# Insulator capacitance from a gap between two band edges

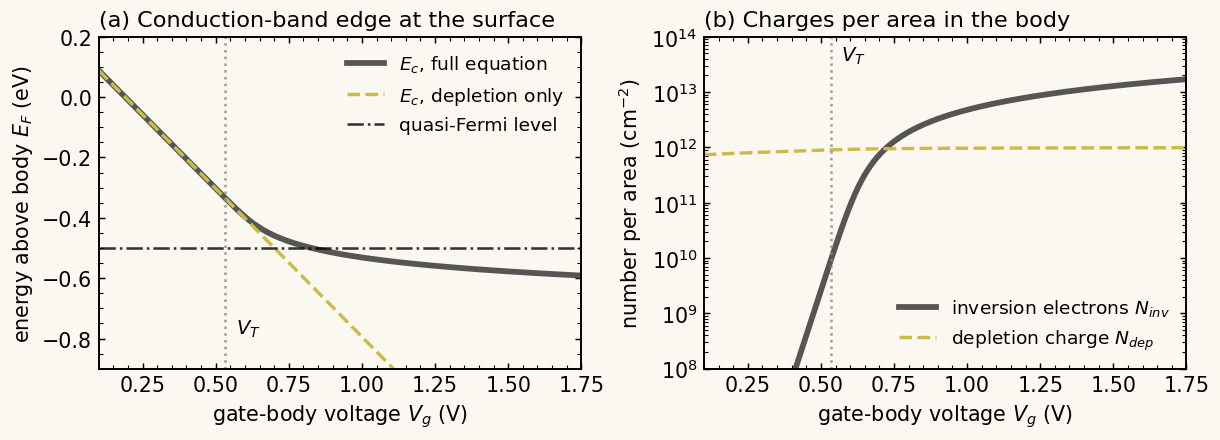

The curves are a charge-sheet calculation for a silicon-like MOS transistor with a p-type body at 300 K, its channel held 0.5 V above the body. The insulator's capacitance per area, $C$, is not plotted, but one gate voltage is enough to recover it.

**Principle.** In (a), the dashed yellow curve shows where the surface band edge would go if only ionised acceptors answered the gate. The grey curve includes the inversion electrons. At a fixed gate voltage $V_g$, band bending that is missing from the body must appear as extra voltage across the insulator. The vertical gap between the curves, divided by the elementary charge $q$, is therefore a voltage $\Delta$, supported by the electrons counted in (b):

$$C \approx \frac{q\,N_{inv}}{\Delta}$$

**Readings at $V_g = 1.00$ V**

- Grey band edge: $-0.53 \pm 0.01$ eV
- Yellow band edge: $-0.79 \pm 0.01$ eV, so $\Delta = 0.26 \pm 0.014$ V
- Inversion electrons: $N_{inv} = (4.8 \pm 0.4)\times10^{12}$ cm⁻²

One correction is needed. The yellow case has more band bending, and so a wider depletion layer. In the bulk the band edge lies 0.98 eV above $E_F$, which makes the two bendings 1.77 and 1.51 V. Depletion charge grows roughly as the square root of bending, so the yellow case holds about 8 % more of it, or $0.08\times10^{12}$ cm⁻². Subtracting this from $N_{inv}$ gives

$$C \approx \frac{1.602\times10^{-19}\ \text{C}\times 4.72\times10^{12}\ \text{cm}^{-2}}{0.26\ \text{V}} = 2.9\ \mu\text{F/cm}^2$$

The density contributes 8 % uncertainty and the gap 5 %, together about 10 %: $C = 2.9 \pm 0.3\ \mu$F/cm². The correction, under 2 %, is well inside that. For SiO₂, with relative permittivity 3.9, the same capacitance would require a thickness of $1.2 \pm 0.1$ nm.

**A check at another voltage.** Find the gate voltage at which the two curves in (b) cross. Their common height, multiplied by $q/C$, predicts a gap of about 0.05 V. Carry that voltage over to (a) and measure the opening between grey and yellow there.

**What the scale says**

*Below $V_T$,* the insulator's share of a gate-voltage change is almost negligible. Between 0.1 and 0.5 V the depletion charge rises by only about $0.15\times10^{12}$ cm⁻², which costs the insulator roughly 0.01 V out of 0.4 V. Nearly all of the change bends the bands. The electron density climbs by many decades in this range, yet has no visible effect on the grey curve: its charge is still too small to matter electrostatically.

*Between $V_T$ and the crossing in (b),* control changes hands. The grey curve starts to bend before the electrons outnumber the acceptor charges. What counts for its slope is how fast each charge responds to the surface potential, and the electron charge responds far more steeply.

*From 1.00 to 1.75 V,* the proportions are reversed. The grey edge drops by only about 0.06 eV while the gate rises by 0.75 V, so the insulator takes about 92 % of the increase. Changes in depletion charge are now negligible, although the depletion charge itself remains as a nearly constant offset.

**Beyond the reading error.** At 1.00 V the grey edge already lies below the quasi-Fermi level, where degeneracy and quantum confinement matter; the calculation omits both. It places the electrons in a sheet at the interface. In a real silicon inversion layer their mean depth is of order 1 nm, which adds about $1\ \text{nm}\times 3.9/11.9 \approx 0.3$ nm to the SiO₂-equivalent thickness. That is some three times the reading uncertainty. The estimate therefore gives the capacitance of the insulator alone; a gate-to-channel capacitance measured in strong inversion would be noticeably smaller.

Timing: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
